**Debye-Waller loss of a multilayer Bragg peak**

A multilayer reflects at a Bragg peak because the waves from its successive periods add in phase. Errors in the interface positions spread those phases and lower the peak. For interfaces with independent Gaussian position errors of rms value σ, the specular peak of order m falls from R₀ to

R = R₀ exp[−(2πmσ/d)²],

where d is the period. The derivation adds the single reflections, averages their phase factors, and then inserts the Bragg condition.

**Premises and conventions**

1. A plane, s-polarized wave of wavelength λ meets the stack at the grazing angle θ, measured from the surface. The depth z increases into the stack, x runs along the surface in the plane of incidence, and the time factor is exp(−iωt).

2. Reflection is weak. Each interface reflects the undiminished incident wave once. Repeated reflection, absorption and refraction are neglected, so θ is the same in all layers.

3. Interface n has the ideal depth zₙ and the reflection amplitude rₙ. The illuminated area consists of M patches of equal area. In patch p the interface is flat and lies at zₙ + uₙₚ. Its reflection amplitude remains rₙ, and effects of patch edges are neglected.

4. All the errors uₙₚ are independent, for different interfaces and for different patches. Each is Gaussian with mean zero and standard deviation σ. They are measured from the ideal positions, so they do not accumulate from layer to layer.

5. The illumination is coherent over the whole area. The specular amplitude A, relative to the incident amplitude, is the area average of the reflected amplitude. The specular reflectivity is |A|². The result holds in the limit of many patches, M → ∞.

**Step 1: The phase from one interface**

Let k = 2π/λ. The incident wave and the specularly reflected wave are

incident: exp[i(kx cos θ + kz sin θ)]
reflected: B exp[i(kx cos θ − kz sin θ)].

At an interface at depth z, the reflected wave equals rₙ times the incident wave:

B exp(−ikz sin θ) = rₙ exp(ikz sin θ).

The factor in x has cancelled, so the lateral position of a patch adds no phase. Solving for B gives

B = rₙ exp(iqz), with q = 2k sin θ = 4π sin θ/λ.

Adding all interfaces and averaging over the patches gives

A = (1/M) Σₚ Σₙ rₙ exp[iq(zₙ + uₙₚ)].

Without position errors this becomes

A₀ = Σₙ rₙ exp(iqzₙ).

**Step 2: The average phase factor**

Angle brackets denote the average over the position errors. Define

C(q) = ⟨exp(iqu)⟩ = ∫ P(u) exp(iqu) du,
P(u) = exp[−u²/(2σ²)]/(σ√(2π)),

with the integral taken from −∞ to ∞. Since |u|P(u) is integrable, the derivative may be taken under the integral:

dC/dq = i ∫ u P(u) exp(iqu) du.

The Gaussian obeys uP = −σ² dP/du. Inserting this and integrating by parts, with P zero at both limits, gives

∫ u P exp(iqu) du = σ² ∫ P (iq) exp(iqu) du = iqσ² C.

Hence dC/dq = −qσ²C. With C(0) = 1, the solution is

C = exp(−q²σ²/2).

This is the factor for the amplitude. Its square will appear in the reflectivity.

**Step 3: From amplitude to reflectivity**

The average of A follows by linearity:

⟨A⟩ = C A₀.

The average of |A|² requires the products of two phase factors. For the same interface in the same patch, the product exp(iqu) exp(−iqu) is 1. For any other pair, independence makes the average the product of two averages. Since C is real, that product is C². Both cases are contained in

⟨exp[iq(uₙₚ − uₙ′ₚ′)]⟩ = C² + (1 − C²) δₙₙ′ δₚₚ′,

where δ is 1 for equal indexes and 0 otherwise. Insert this into

⟨|A|²⟩ = (1/M²) Σₚ Σₚ′ Σₙ Σₙ′ rₙ rₙ′* exp[iq(zₙ − zₙ′)] ⟨exp[iq(uₙₚ − uₙ′ₚ′)]⟩.

In the term with C², the two patch sums give M² and the interface sums give |A₀|². In the other term, the patch sums give M and the interface sums reduce to Σₙ|rₙ|². Therefore

⟨|A|²⟩ = C²|A₀|² + [(1 − C²)/M] Σₙ|rₙ|².

Subtracting |⟨A⟩|² = C²|A₀|² leaves the second term, which is the mean square deviation of A from C A₀. For a fixed stack it tends to zero as M → ∞. The amplitude of a single specimen therefore converges in mean square to C A₀, and its reflectivity converges in probability to

R = C²|A₀|² = R₀ exp(−q²σ²), with R₀ = |A₀|².

The limit matters. If each interface were displaced as one rigid plane, M would be 1 and the second term would remain in the average reflectivity.

**Step 4: The Bragg condition**

Consider N periods, each with one W layer of thickness γd above one B₄C layer of thickness (1 − γ)d. An additional B₄C layer covers the uppermost W layer, so that every W layer has B₄C on both sides. Reflections from the outer surface of this cover and from the substrate are left out. The upper face of W layer j lies at jd, with j = 0, 1, …, N − 1, and has amplitude r₀. The lower face lies at (j + γ)d. There the two materials are interchanged, which reverses the sign of the Fresnel amplitude to −r₀. Thus

A₀ = r₀ [1 − exp(iqγd)] Σⱼ exp(iqjd).

The magnitude of the sum over j cannot exceed N, because each of its N terms has magnitude 1. It reaches N when

qd = 2πm, m = 1, 2, 3, …

This is the Bragg condition. With q = 4π sin θ/λ it reads 2d sin θ = mλ. The peak reflectivity is taken at this value of q, for both the ideal and the rough stack. Since |1 − exp(iφ)|² = 4 sin²(φ/2), the ideal peak is

R₀ = 4N²|r₀|² sin²(πmγ).

An order is present if mγ is not an integer. Inserting q = 2πm/d into the result of Step 3 gives

**R = R₀ exp[−(2πmσ/d)²].**

**Using the result**

The logarithmic loss is

ln(R₀/R) = (2πmσ/d)² = (4πσ sin θ/λ)².

At fixed σ and m, halving the period makes this loss four times as large. At fixed σ and d, so does going from order m to order 2m, provided both orders are present. Each order must be compared with its own R₀.

Solving for σ turns a required ratio R/R₀ into a roughness budget:

σ = [d/(2πm)] √ln(R₀/R).

**Numerical illustration: a W/B₄C model stack with Cu Kα radiation**

The following are assumed parameters of a model stack:

- wavelength representing Cu Kα: λ = 0.154 nm
- period: d = 2.0 nm
- W fraction of the period: γ = 0.5
- number of periods: N = 5
- magnitude of the reflection amplitude of one interface: |r₀| = 0.01
- rms position error: σ = 0.25 nm
- number of independent patches: M = 10⁶

For order m = 1, the Bragg condition gives

θ = arcsin[mλ/(2d)] = 2.21°,
q = 2πm/d = 3.14 nm⁻¹.

The phase error has the rms value qσ = 0.785 rad. The amplitude factor is C = exp(−q²σ²/2) = 0.735, and the reflectivity factor is

R/R₀ = C² = 0.540.

The ideal peak is R₀ = 4N²|r₀|² sin²(πmγ) = 1 %. The position errors lower it to

R = 0.540 %.

For the finite number of patches, the second term of Step 3, with Σₙ|rₙ|² = 2N|r₀|², is 8.53 × 10⁻⁸ times the first. The many-patch limit therefore changes the average peak of this model by less than one part in a million.

To keep R/R₀ at a required value of 0.9, the budget formula gives σ = 0.103 nm. In this model, the rms position error would have to fall from 0.25 nm to that value.

How does the permitted position error depend on the period? The plot shows R/R₀ against σ for order m = 1 at the periods 4.0, 2.0 and 1.0 nm, with the required ratio 0.9 and the model's σ = 0.25 nm marked. Each halving of the period halves the σ at which the curve crosses the required ratio.

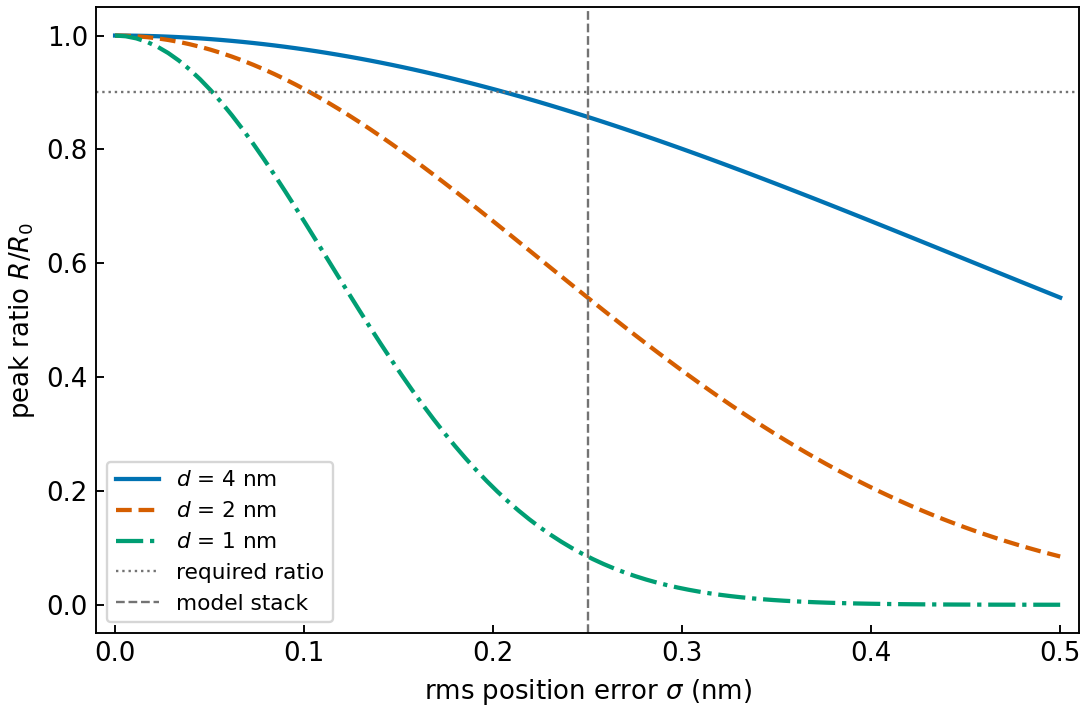

